# Water diffusion in thermal oxide under cyclic stress

Repeated contacts by silica particles load and unload a thermal oxide film while water diffuses into it from the slurry side. If the stress is uniform in space and swings sinusoidally about zero, the diffusivity averaged over a cycle is

$$
\bar D = D_0\, I_0(z), \qquad z=\frac{s_0 v}{k_B T},
$$

where $I_0$ is the modified Bessel function of the first kind and order zero. For $s_0>0$ this exceeds the stress-free value $D_0$, so loading with zero mean stress speeds the entry of water.

This page derives the result twice. Route A solves the diffusion equation and sums a power series. Route B follows the jumps of single molecules and solves a differential equation in $z$.

## Model and conventions

The stress in the oxide is

$$
s(t)=s_0\sin\omega t, \qquad P=\frac{2\pi}{\omega},
$$

with amplitude $s_0>0$, angular frequency $\omega$ and period $P$. Tension is positive. The quantity $v>0$ is the magnitude of the activation volume, and tension lowers the barrier to diffusion by $sv$. At constant temperature $T$ the diffusivity at time $t$ is therefore

$$
D(t)=D_0\exp\!\left(\frac{s(t)v}{k_BT}\right)=D_0\,e^{z\sin\omega t}.
$$

Depth $x$ is measured from the oxide surface into the film. The model makes three simplifications of the contact problem:

- The stress has the same value at every depth that the water reaches, so no stress gradient drives a drift of water.
- The contacts load the oxide without removing it, so the surface stays at $x=0$.
- Water diffuses without reacting with the oxide network or being trapped in it.

A bar denotes an average over one full period. With the phase $\theta=\omega t$, the average needed is

$$
A(z)=\frac{1}{2\pi}\int_0^{2\pi}e^{z\sin\theta}\,d\theta .
$$

A shift of the starting phase leaves $A$ unchanged, because the integrand is periodic and the integral covers a full period.

## Route A: diffusion equation and power series

### Step 1: replace time by accumulated diffusivity

Let $c(x,t)$ be the concentration of water. Since $D$ depends on time but not on depth, Fick's law and conservation of water give

$$
\frac{\partial c}{\partial t}=D(t)\frac{\partial^2c}{\partial x^2}.
$$

Define the accumulated diffusivity

$$
\tau(t)=\int_0^t D(t')\,dt' .
$$

It has the dimension of length squared, and it increases steadily because $D>0$. It can therefore serve as a clock. By the chain rule, $\partial c/\partial t=D(t)\,\partial c/\partial\tau$. Dividing the diffusion equation by $D(t)$ leaves

$$
\frac{\partial c}{\partial \tau}=\frac{\partial^2c}{\partial x^2}.
$$

The stress has disappeared from the equation. It acts through the rate at which the clock $\tau$ runs.

### Step 2: solve for the entering water

Take an oxide that is dry at the start and deep compared with the diffusion length. Let the slurry hold the surface concentration at a constant $C_s$. The conditions are $c(x,0)=0$ for $x>0$, $c(0,t)=C_s$ for $t>0$, and $c\to0$ for $x\to\infty$. The solution is

$$
c=C_s\,\operatorname{erfc}\!\left(\frac{x}{2\sqrt{\tau}}\right).
$$

To check it, differentiate:

$$
\frac{\partial c}{\partial\tau}
=\frac{C_s\,x}{2\sqrt{\pi}\,\tau^{3/2}}\,e^{-x^2/4\tau}
=\frac{\partial^2c}{\partial x^2}.
$$

The function also meets the three conditions, since $\operatorname{erfc}(0)=1$ and $\operatorname{erfc}(u)\to0$ for $u\to\infty$.

The amount of water that has entered per unit area is

$$
M=\int_0^\infty c\,dx
=2C_s\sqrt{\tau}\int_0^\infty\operatorname{erfc}(u)\,du
=2C_s\sqrt{\frac{\tau}{\pi}},
$$

where $u=x/(2\sqrt\tau)$ and the last integral equals $1/\sqrt\pi$.

### Step 3: identify the effective diffusivity

After $n$ full periods, $t=nP$, each period has contributed the same amount to $\tau$:

$$
\tau(nP)=n\int_0^P D_0e^{z\sin\omega t}\,dt=nP\,D_0A(z)=\bar D\,t,
\qquad \bar D=D_0A(z).
$$

An unstressed oxide with constant diffusivity $\bar D$ would have the same $\tau$ at this time, and hence the same concentration profile. Thus the cycle average of $D$ is the diffusivity that describes water entry over full periods.

For a time between full periods, write $t=nP+r$ with $0\le r<P$. Then

$$
\tau(t)-\bar Dt=\int_0^rD(t')\,dt'-\bar D r .
$$

Both terms on the right, taken without the minus sign, lie between $0$ and $\bar DP$. Their difference is therefore smaller than $\bar DP$ in magnitude, and the relative departure of $\tau$ from $\bar Dt$ is less than $P/t$.

### Step 4: evaluate the average

Expand the exponential in $A(z)$. For any fixed $z$ the series converges uniformly in $\theta$, because $|z\sin\theta|\le z$, so it may be averaged term by term:

$$
A(z)=\sum_{j=0}^{\infty}\frac{z^j}{j!}\,\overline{\sin^j\theta}.
$$

Odd powers average to zero, since $\sin(\theta+\pi)=-\sin\theta$. For an even power $j=2k$, write the sine as $(e^{i\theta}-e^{-i\theta})/(2i)$ and expand by the binomial theorem. A term survives the average if it does not depend on $\theta$. That is the middle term, with $k$ factors of each exponential:

$$
\overline{\sin^{2k}\theta}
=\frac{1}{(2i)^{2k}}\binom{2k}{k}(-1)^k
=\frac{(2k)!}{4^k(k!)^2}.
$$

The factor $(2k)!$ cancels the one in the exponential series, which leaves

$$
A(z)=\sum_{k=0}^{\infty}\frac{1}{(k!)^2}\left(\frac{z}{2}\right)^{2k}=I_0(z).
$$

The last equality is the power series that defines $I_0$. Hence $\bar D=D_0I_0(z)$.

All terms are positive for $z>0$, and the first is $1$, so $I_0(z)>1$. With $M_0$ the amount that enters an unstressed oxide in the same time, Step 2 gives, after full periods,

$$
\frac{M}{M_0}=\sqrt{I_0(z)}>1 .
$$

The diffusivity gains the factor $I_0$, while the amount of water gains its square root.

## Route B: molecular jumps and a differential equation

### Step 1: write the jump rates

Let a water molecule move along the depth direction between sites $x=ma$, where $m$ is an integer and $a$ is a fixed spacing. It jumps to either neighbour with the rate

$$
\Gamma(t)=\Gamma_0\exp\!\left(\frac{s(t)v}{k_BT}\right).
$$

The rate is the same in both directions because the stress is uniform. If $p_m(t)$ is the probability of finding the molecule at site $m$, gains from the neighbours and losses to them give

$$
\frac{dp_m}{dt}=\Gamma(t)\left(p_{m+1}+p_{m-1}-2p_m\right).
$$

For the moment the sites extend in both directions, and the molecule starts at $m=0$.

### Step 2: find the mean-square displacement

Multiply by $m^2$ and sum over all sites. The number of jumps up to time $t$ has a Poisson distribution with a finite mean, so the sums converge and their indexes may be shifted:

$$
\frac{d\langle m^2\rangle}{dt}
=\Gamma(t)\sum_m p_m\left[(m-1)^2+(m+1)^2-2m^2\right]
=2\Gamma(t).
$$

The bracket equals $2$ at every site, and the probabilities sum to $1$. Integration gives

$$
\langle x^2\rangle=2a^2\int_0^t\Gamma(t')\,dt'.
$$

Define the diffusivity in this route by $\langle x^2\rangle/(2t)$. Without stress it is $D_0=a^2\Gamma_0$. After $n$ full periods of stress it is

$$
\bar D=\frac{\langle x^2\rangle}{2nP}
=\frac{a^2}{P}\int_0^P\Gamma(t)\,dt
=D_0A(z).
$$

### Step 3: place the surface

The oxide occupies one side of $x=0$. Folding the chain at $m=0$ turns the walk into one on the depths $|m|a$. Let $q_0=p_0$ and $q_m=p_m+p_{-m}$ for $m\ge1$. The equation at the surface becomes

$$
\frac{dq_0}{dt}=\Gamma(t)\left(q_1-2q_0\right).
$$

A molecule at the surface site thus jumps inward with rate $2\Gamma$, and one at the first site below returns to the surface with rate $\Gamma$. No molecule leaves the oxide. Folding does not change $m^2$, so the mean-square depth of a molecule that starts at the surface is $2\bar Dt$ after full periods. A larger $\bar D$ means deeper entry.

### Step 4: evaluate the average

Differentiate $A$ with respect to $z$, then integrate by parts in $\theta$. The boundary term vanishes by periodicity:

$$
A'(z)=\overline{\sin\theta\,e^{z\sin\theta}}
=z\,\overline{\cos^2\theta\,e^{z\sin\theta}} .
$$

Now use $\cos^2\theta=1-\sin^2\theta$ and $A''(z)=\overline{\sin^2\theta\,e^{z\sin\theta}}$. The result is

$$
A'=z\,(A-A''),
\qquad\text{or}\qquad
zA''+A'=zA .
$$

This is the modified Bessel equation of order zero. For $z>0$ its general solution is $C_1I_0(z)+C_2K_0(z)$. The function $K_0$ diverges as $z\to0$, whereas $A(0)=1$ is finite, so $C_2=0$. Since $I_0(0)=1$, also $C_1=1$. Therefore $A=I_0$ and

$$
\bar D=D_0I_0\!\left(\frac{s_0v}{k_BT}\right).
$$

The equation also shows the direction of the effect. Written as $(zA')'=zA$ and integrated from zero, it reads

$$
zA'(z)=\int_0^z u\,A(u)\,du>0,
$$

because $A$ is the average of a positive function. So $A$ rises from $1$ as the stress amplitude grows, and the mean-square depth rises with it.

## Why zero mean stress does not cancel

Pair each phase $\theta$ with $-\theta$. The two stresses are opposite, and the mean of the two diffusivities is

$$
\frac{D_0}{2}\left(e^{z\sin\theta}+e^{-z\sin\theta}\right)=D_0\cosh(z\sin\theta)\ge D_0 .
$$

The tensile half adds more to the diffusivity than the compressive half takes away. The first two terms of the series show how the effect starts:

$$
\frac{\bar D}{D_0}=1+\frac{z^2}{4}+\dots
$$

There is no term linear in $s_0$. The frequency is absent from $\bar D$ as well: faster cycling at the same amplitude shortens each contribution to $\tau$ and raises the number of contributions in the same proportion.

The diffusivity ratio $\bar D/D_0$ is plotted against $z$ for zero mean stress, as the full result $I_0(z)$ and as the first two terms of its series. Both curves start flat at $1$ and stay close together for small $z$, then the full result rises faster. At $z=3$ it reaches 4.88, while the two terms give 3.25.

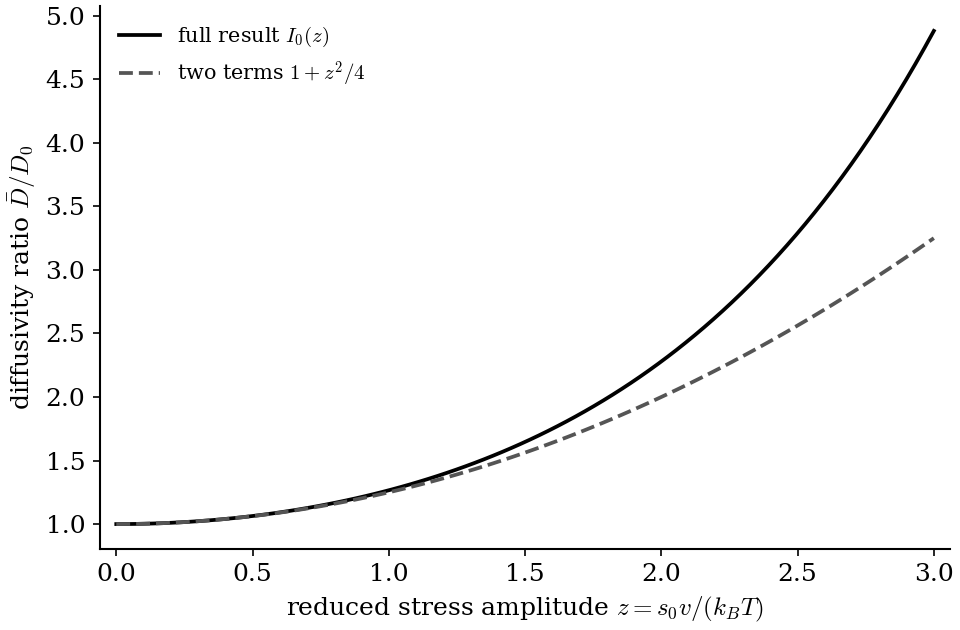

If a constant stress $s_m$ is added to the oscillation, the factor $e^{s_mv/k_BT}$ comes out of the average:

$$
\bar D=D_0\,e^{s_mv/k_BT}\,I_0(z).
$$

The enhancement is cancelled at the compressive mean stress

$$
s_m=-\frac{k_BT}{v}\ln I_0(z).
$$

Contacts with a stronger mean compression than this slow the diffusion, even though the stress still oscillates. 

## Worked example

Consider a model oxide at 300 K with an assumed activation volume of 20 Å³. The three stress amplitudes in the table are assumed too.

| $s_0$ (GPa) | $z$ | $\bar D/D_0$ | $M/M_0$ |
|---|---|---|---|
| 0.25 | 1.21 | 1.40 | 1.18 |
| 0.5 | 2.41 | 3.08 | 1.76 |
| 1 | 4.83 | 23.4 | 4.84 |

For the middle row, assume a stress-free diffusivity of 10⁻¹⁵ cm²/s and a contact frequency of 1000 per second. Cycling lasts 60 s, which is a whole number of periods. The average diffusivity is 3.08 × 10⁻¹⁵ cm²/s.

A convenient measure of entry is $M/C_s=2\sqrt{\bar Dt/\pi}$, the thickness of oxide that would hold the entered water at the surface concentration. It is 4.85 nm with cycling and 2.76 nm without stress. If cycling stops partway through the next period instead, $\tau$ departs from $\bar Dt$ by a fraction smaller than 1.67 × 10⁻⁵.

At the same amplitude, a mean compression of 0.233 GPa would cancel the enhancement of the diffusivity. These numbers belong to the model, since they rest on its assumed parameters.

## What each route assumes

Both routes assume a constant temperature, a spatially uniform sinusoidal stress with zero mean, and a barrier that follows the stress at each instant with a constant $v$. Both leave out reaction, trapping, surface removal and the change of lengths by elastic strain.

**Route A** further assumes:

- Water obeys Fick's law as a continuum, with the stated stress dependence of $D$ as an input.
- The oxide starts dry, is deep compared with the diffusion length, and has a constant surface concentration that does not vary with stress.
- The effective diffusivity is the constant value that reproduces the concentration profile after full periods.

**Route B** further assumes:

- Molecules jump independently between equally spaced sites, with no memory of earlier jumps.
- The stress changes the jump rate but not the jump length, and it changes the rate equally in both directions.
- For entry from a surface, the molecule starts there, stays in the oxide, and has the surface jump rate given by folding.
- The effective diffusivity is defined by the mean-square displacement after full periods.

Route A therefore gives the amount of water taken up from a slurry that fixes the surface concentration. Route B gives the depth reached by a molecule already in the surface site. The two quantities differ, but the same $\bar D=D_0I_0(s_0v/k_BT)$ governs both.